# $J_1j$ doublets of $4f^n6s$ from projected exchange

## Statement

A 6s electron splits a level of the $4f^n$ core with angular momentum $J_1>0$ into two levels $J=J_1\pm\tfrac12$, written $(J_1,\tfrac12)_J$. To first order in the f–s exchange interaction their separation is

$$\Delta\equiv E(J_1-\tfrac12)-E(J_1+\tfrac12)=\frac{G^3}{7}\,(g_1-1)(2J_1+1).\tag{1}$$

Here $G^3>0$ is the exchange Slater integral and $g_1$ is the Landé factor of the core level in intermediate coupling. The member with the larger $J$ lies lower if $g_1>1$ and higher if $g_1<1$. For core levels chosen by Hund's rules, the order therefore reverses between the light lanthanides ($1\le n\le5$) and the heavy ones ($7\le n\le13$).

**Premises and conventions**

1. The states belong to the single configuration $4f^n6s$ outside closed shells. They share the real, normalised radial functions $P_f(r)/r$ and $P_s(r)/r$.
2. The core Hamiltonian contains the Coulomb repulsion and the spin–orbit interaction of the f electrons, in any ratio. The 6s electron has $l=0$, so $j=s=\tfrac12$, and it interacts with the core through the Coulomb repulsion.
3. The core level has no degeneracy beyond that of its projection $M_1$. Its distance from other core levels is large compared with $G^3$.
4. Angular momenta are in units of $\hbar$. The core has $\mathbf J_1=\mathbf L+\mathbf S$, the 6s spin is $\mathbf s$, and $\mathbf J=\mathbf J_1+\mathbf s$.
5. The electron spin g factor is taken as 2. The factor $g_1$ is defined by $\mathbf L+2\mathbf S=g_1\mathbf J_1$ for matrix elements within the core level.

With $r_<$ and $r_>$ the smaller and larger of $r_1$ and $r_2$, the radial integrals are

$$F^0=\frac{e^2}{4\pi\varepsilon_0}\iint \frac{P_f^2(r_1)\,P_s^2(r_2)}{r_>}\,dr_1\,dr_2,$$

$$G^3=\frac{e^2}{4\pi\varepsilon_0}\iint P_f(r_1)P_s(r_1)\,\frac{r_<^3}{r_>^4}\,P_f(r_2)P_s(r_2)\,dr_1\,dr_2 .$$

The superscripts on $F$ and $G$ denote multipole ranks. Throughout, $K=G^3/7$.

## Problem 1. The exchange operator

Show that within $4f^n6s$ the repulsion between the f shell and the s electron is

$$V_{fs}=n\left(F^0-\tfrac12K\right)+H_{\rm ex},\qquad H_{\rm ex}=-\frac{2G^3}{7}\,\mathbf S\cdot\mathbf s,\tag{2}$$

and that $G^3>0$.

**Solution.** The orbitals are $\phi_m=(P_f/r)Y_{3m}$ and $\chi=(P_s/r)Y_{00}$, with $Y_{00}=1/\sqrt{4\pi}$. The repulsion of two electrons has the multipole expansion

$$V=\frac{e^2}{4\pi\varepsilon_0}\sum_{k,\mu}\frac{4\pi}{2k+1}\,\frac{r_<^k}{r_>^{k+1}}\,Y_{k\mu}(1)\,Y^*_{k\mu}(2).$$

In the direct matrix element the spherical density $\chi^2$ selects $k=0$. In the exchange element each of the two angular integrals contains $Y_{00}$ and one f harmonic. Orthonormality then selects $k=3$ and $\mu=m=m'$, and each integral gives $1/\sqrt{4\pi}$. Hence

$$\langle\phi_{m'}\chi|V|\phi_m\chi\rangle=F^0\delta_{m'm},\qquad \langle\phi_{m'}\chi|V|\chi\phi_m\rangle=\frac{G^3}{7}\,\delta_{m'm}.$$

Let $a^\dagger_{m\sigma}$ and $b^\dagger_\sigma$ create f and s electrons with spin projection $\sigma$. The f–s terms that preserve the configuration are

$$V_{fs}=nF^0+K\sum_{m\sigma\sigma'}a^\dagger_{m\sigma}b^\dagger_{\sigma'}a_{m\sigma'}b_\sigma=nF^0-K\sum_{m\sigma\sigma'}a^\dagger_{m\sigma}a_{m\sigma'}\,b^\dagger_{\sigma'}b_\sigma ,$$

where the minus sign comes from one anticommutation. The last sum interchanges the spin of the s electron with that of each f electron $i$ in turn and leaves $m$ unchanged.

A spin interchange has eigenvalue $+1$ in the triplet and $-1$ in the singlet. In these states $\mathbf s_i\cdot\mathbf s$ equals $\tfrac14$ and $-\tfrac34$, so the interchange operator is $\tfrac12+2\,\mathbf s_i\cdot\mathbf s$. Summing over $i$ with $\mathbf S=\sum_i\mathbf s_i$ gives (2).

The exchange element $K$ is the Coulomb integral of the overlap density $\rho=\phi_m^*\chi$ with its complex conjugate. With $\tilde\rho(\mathbf q)=\int\rho\,e^{-i\mathbf q\cdot\mathbf r}d^3r$ it reads

$$K=\frac{e^2}{\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf q)|^2}{q^2}.$$

This is positive for orbitals that overlap, so $G^3>0$.

## Problem 2. Projection of the core spin

A core level in intermediate coupling has the states

$$|J_1M_1\rangle=\sum_\nu c_\nu\,|\nu S_\nu L_\nu J_1M_1\rangle,\qquad\sum_\nu|c_\nu|^2=1,$$

where $\nu$ labels the $LS$ terms of $4f^n$, repeated terms being counted separately. Show that within this level, for $J_1>0$,

$$\mathbf S=(g_1-1)\,\mathbf J_1,\tag{3}$$

$$g_1-1=\sum_\nu|c_\nu|^2\,\frac{J_1(J_1+1)+S_\nu(S_\nu+1)-L_\nu(L_\nu+1)}{2J_1(J_1+1)}.\tag{4}$$

**Solution.** The spin $\mathbf S$ is a vector operator under the rotations generated by $\mathbf J_1$. By the Wigner–Eckart theorem its matrix within one level is proportional to that of $\mathbf J_1$, say $\mathbf S=\lambda\mathbf J_1$. Then

$$\mathbf L+2\mathbf S=\mathbf J_1+\mathbf S=(1+\lambda)\,\mathbf J_1,$$

and premise 5 gives $\lambda=g_1-1$, which is (3).

The operator $\mathbf J_1$ has no matrix elements leading out of the level, so $\langle\mathbf S\cdot\mathbf J_1\rangle=\lambda J_1(J_1+1)$. Squaring $\mathbf L=\mathbf J_1-\mathbf S$ gives

$$\mathbf S\cdot\mathbf J_1=\tfrac12\left(\mathbf J_1^2+\mathbf S^2-\mathbf L^2\right).$$

This operator is diagonal in the $LS$ basis. Its expectation value therefore has no cross terms between different $\nu$, and division by $J_1(J_1+1)$ gives (4). Thus $g_1$ is the mean of the $LS$ Landé factors with weights $|c_\nu|^2$, independent of the phases of the $c_\nu$.

## Problem 3. The doublet

Measure energies from the core level plus the constant $n(F^0-\tfrac12K)$. Show that to first order

$$E(J_1+\tfrac12)=-K(g_1-1)J_1,\qquad E(J_1-\tfrac12)=K(g_1-1)(J_1+1).\tag{5}$$

Deduce (1), and show that the centre of gravity is unshifted.

**Solution.** By premise 3, first-order degenerate perturbation theory applies in the space of the $2(2J_1+1)$ products of a core state with a 6s spin state. In that space (3) turns the exchange operator into

$$H_{\rm ex}=-2K(g_1-1)\,\mathbf J_1\cdot\mathbf s .$$

It is diagonal in the coupled states $(J_1,\tfrac12)_J$, because

$$\mathbf J_1\cdot\mathbf s=\tfrac12\left[J(J+1)-J_1(J_1+1)-\tfrac34\right].$$

The right side equals $J_1/2$ for $J=J_1+\tfrac12$ and $-(J_1+1)/2$ for $J=J_1-\tfrac12$. These values give (5), and their difference gives

$$\Delta=K(g_1-1)\left[(J_1+1)+J_1\right],$$

which is (1). Since $K>0$, the sign of $\Delta$ is that of $g_1-1$.

The two levels contain $2J_1+2$ and $2J_1$ states. The weighted sum of their shifts is proportional to $-(2J_1+2)J_1+2J_1(J_1+1)=0$, so the centre of gravity stays in place.

A core level with $J_1=0$ yields a single level $J=\tfrac12$. Its first-order shift vanishes, because a vector operator has zero expectation value in a state of zero angular momentum.

## Problem 4. Reversal of the order along the series

Take the core to be a pure $LS$ level chosen by Hund's rules: largest $S$, then largest $L$, with $J_1=L-S$ for $n\le6$ and $J_1=L+S$ for $n\ge7$. Show that

$$\frac{\Delta}{K}=\begin{cases}-\dfrac{n\,[n(6-n)+1]}{n(6-n)+2}<0,&1\le n\le5,\\[2ex]14-n+\dfrac1{n-6}>0,&7\le n\le13.\end{cases}\tag{6}$$

**Solution.** For $n\le6$, parallel spins occupy the $n$ largest values of $m$. This gives $S=n/2$, $L=n(7-n)/2$ and $J_1=n(6-n)/2$. With $L=J_1+S$ the numerator in (4) reduces to $-2SJ_1$, so for $n\le5$

$$g_1-1=-\frac{S}{J_1+1}=-\frac{n}{n(6-n)+2}.$$

For $n=6$ the core has $J_1=0$ and there is no doublet.

For $n\ge7$ there are $p=14-n$ holes, with $S=p/2$, $L=p(7-p)/2$ and $J_1=p(8-p)/2$. With $L=J_1-S$ the numerator in (4) reduces to $2S(J_1+1)$, so

$$g_1-1=\frac{S}{J_1}=\frac1{n-6}.$$

Multiplication by $2J_1+1$ gives (6) and the following table.

| $n$ | Core level | $g_1-1$ | $\Delta/K$ | Lower $J$ |
|---|---|---|---|---|
| 1 | $^2F_{5/2}$ | $-1/7$ | −0.857 | 2 |
| 2 | $^3H_4$ | $-1/5$ | −1.80 | 7/2 |
| 3 | $^4I_{9/2}$ | $-3/11$ | −2.73 | 4 |
| 4 | $^5I_4$ | $-2/5$ | −3.60 | 7/2 |
| 5 | $^6H_{5/2}$ | $-5/7$ | −4.29 | 2 |
| 6 | $^7F_0$ | undefined | no doublet | 1/2 |
| 7 | $^8S_{7/2}$ | $1$ | 8 | 4 |
| 8 | $^7F_6$ | $1/2$ | 6.50 | 13/2 |
| 9 | $^6H_{15/2}$ | $1/3$ | 5.33 | 8 |
| 10 | $^5I_8$ | $1/4$ | 4.25 | 17/2 |
| 11 | $^4I_{15/2}$ | $1/5$ | 3.20 | 8 |
| 12 | $^3H_6$ | $1/6$ | 2.17 | 13/2 |
| 13 | $^2F_{7/2}$ | $1/7$ | 1.14 | 4 |

By (2), exchange favours $\mathbf s$ parallel to $\mathbf S$ for every $n$. By (3), the projected core spin points against $\mathbf J_1$ for $n\le5$ and along it for $n\ge7$. The same spin alignment thus lowers $J_1-\tfrac12$ in the first case and $J_1+\tfrac12$ in the second.

## Problem 5. Coupling to the next core level

Restrict the core to one Hund term with $8\le n\le13$, so that $L$ and $S$ are both positive. Let its level $J_1=L+S$ lie an energy $D$ below its level $J_1-1$. Show that diagonalisation within this term replaces $\Delta$ by

$$\Delta'=\Delta-\tfrac12\left(\sqrt{d^2+4v^2}-d\right),\tag{7}$$

where

$$d=D+K-\frac{2KS(J_1+1)}{J_1},\qquad v^2=\frac{K^2SL\,(2J_1+1)}{J_1^2}.$$

Show also that, for $d>0$,

$$0<\frac{\Delta-\Delta'}{\Delta}<\frac{KL}{J_1d}.\tag{8}$$

**Solution.** The operator $H_{\rm ex}$ conserves $J$. The value $J=J_1+\tfrac12$ occurs once in the term, so this level keeps the energy $-KS$ given by (5) with $g_1-1=S/J_1$.

The value $J=J_1-\tfrac12$ occurs twice, once from each of the core levels $J_1$ and $J_1-1$. The same two-dimensional space is spanned by states of total spin $S+\tfrac12$ and $S-\tfrac12$, in which $H_{\rm ex}$ has the eigenvalues $-KS$ and $K(S+1)$. Its trace in this space is therefore $K$, and its determinant is $-K^2S(S+1)$.

In the basis of core levels, (5) gives the first diagonal element $u=KS(J_1+1)/J_1$. The trace fixes the second as $K-u$. The determinant fixes the off-diagonal element $v$, taken real:

$$v^2=u(K-u)+K^2S(S+1)=(u+KS)\,[K(S+1)-u]=\frac{KS(2J_1+1)}{J_1}\cdot\frac{KL}{J_1}.$$

Adding the core energies gives the matrix

$$\begin{pmatrix}u&v\\v&D+K-u\end{pmatrix},$$

whose diagonal elements differ by $d$. Its lower eigenvalue is $u-\tfrac12\left(\sqrt{d^2+4v^2}-d\right)$. Subtracting $-KS$ and using $\Delta=u+KS$ gives (7).

For $d>0$ one has $d<\sqrt{d^2+4v^2}<d+2v^2/d$, so $0<\Delta-\Delta'<v^2/d$. Since $v^2=\Delta\,KL/J_1$, inequality (8) follows. Within the term, the relative error of (1) thus tends to zero as $K/D\to0$.

## Problem 6. Dy⁺ $4f^{10}6s$

(a) Find the doublet built on the Hund level of $4f^{10}$.

(b) Let this level keep the weight $W$ in an intermediate-coupling core state with the same $J_1$. Show that $W>4/13$ is sufficient to preserve the first-order sequence of the pair.

(c) Quote energies as wavenumbers $E/hc$, and take a model ion with the assumed parameters $G^3=$ 1400 cm⁻¹, $W=$ 0.94 and $D=$ 4000 cm⁻¹. Assume that the remaining weight $1-W$ lies in $^3K_8$ states. Evaluate separately the effects of core mixing and of coupling to the next core level.

**Solution.** (a) Four holes give $S=2$, $L=6$ and $J_1=8$. The core level is $^5I_8$, with $g_1=5/4$. Equations (5) and (1) give

$$E(\tfrac{17}2)=-\tfrac{2}{7}G^3,\qquad E(\tfrac{15}2)=\tfrac{9}{28}G^3,\qquad\Delta=\tfrac{17}{28}G^3 .$$

The level $(8,\tfrac12)_{17/2}$ lies below $(8,\tfrac12)_{15/2}$.

(b) Four holes allow $S\le2$, and the quintets have $L\le6$, so $^5I$ is the one quintet that reaches $J_1=8$. Triplets reach it with $L=7,8,9$, and singlets with $L=8$. The fraction in (4) takes these values:

| Level | $^5I_8$ | $^3K_8$ | $^3L_8$ | $^1L_8$ | $^3M_8$ |
|---|---|---|---|---|---|
| $g-1$ | $1/4$ | $1/8$ | $1/72$ | $0$ | $-1/9$ |

The weight $1-W$ is shared among values between $-1/9$ and $1/8$. Hence

$$\frac{13W-4}{36}\le g_1-1\le\frac{1+W}{8}.$$

The lower bound is positive for $W>4/13$, and then (1) gives $\Delta>0$. The upper bound shows that any admixture makes $\Delta$ smaller than the pure $LS$ value of part (a).

(c) The model has $K=$ 200 cm⁻¹. A $^3K_8$ admixture attains the upper bound of part (b), so $g_1=1+(1+W)/8=$ 1.2425 and

$$\Delta=\frac{17\,(1+W)}{56}\,G^3 .$$

For the pure $^5I$ term, Problem 5 gives $d=D-\tfrac72K=$ 3300 cm⁻¹ and $|v|=\sqrt{51}\,K/4=$ 357 cm⁻¹. The energies of the model ion, in cm⁻¹, are:

| Treatment | $E(17/2)$ | $E(15/2)$ | Separation |
|---|---|---|---|
| Pure $^5I_8$, first order | -400.0 | 450.0 | 850.0 |
| Mixed core, first order | -388.0 | 436.5 | 824.5 |
| Pure $^5I_8$ coupled to $^5I_7$ | -400.0 | 411.8 | 811.8 |

Core mixing reduces the separation by the fraction $(1-W)/2$, or 3.0 %. Coupling to $^5I_7$ reduces it by 4.49 %, below the bound of 4.55 % set by (8). In all three treatments $J=17/2$ is the lower member. With the intermediate-coupling Landé factor, (1) places $(8,\tfrac12)_{15/2}$ of the model Dy⁺ ion 824.5 cm⁻¹ above $(8,\tfrac12)_{17/2}$.

The first-order separation $\Delta$ of the pure $^5I_8$ core is compared in the figure with $\Delta'$ from (7), as a function of $D$ at fixed $G^3=$ 1400 cm⁻¹. As $D$ grows, $\Delta'$ approaches $\Delta$ from below, and the lower bound given by (8) becomes tight. Coupling to $^5I_7$ reduces the separation more than core mixing with $W=$ 0.94 does until their curves cross at $D\approx$ 5670 cm⁻¹.

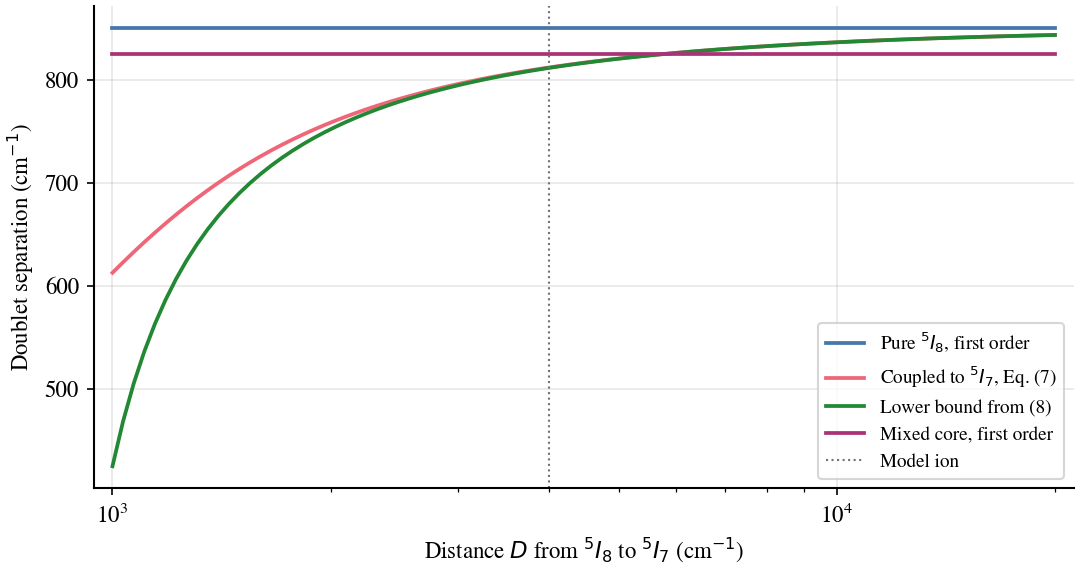

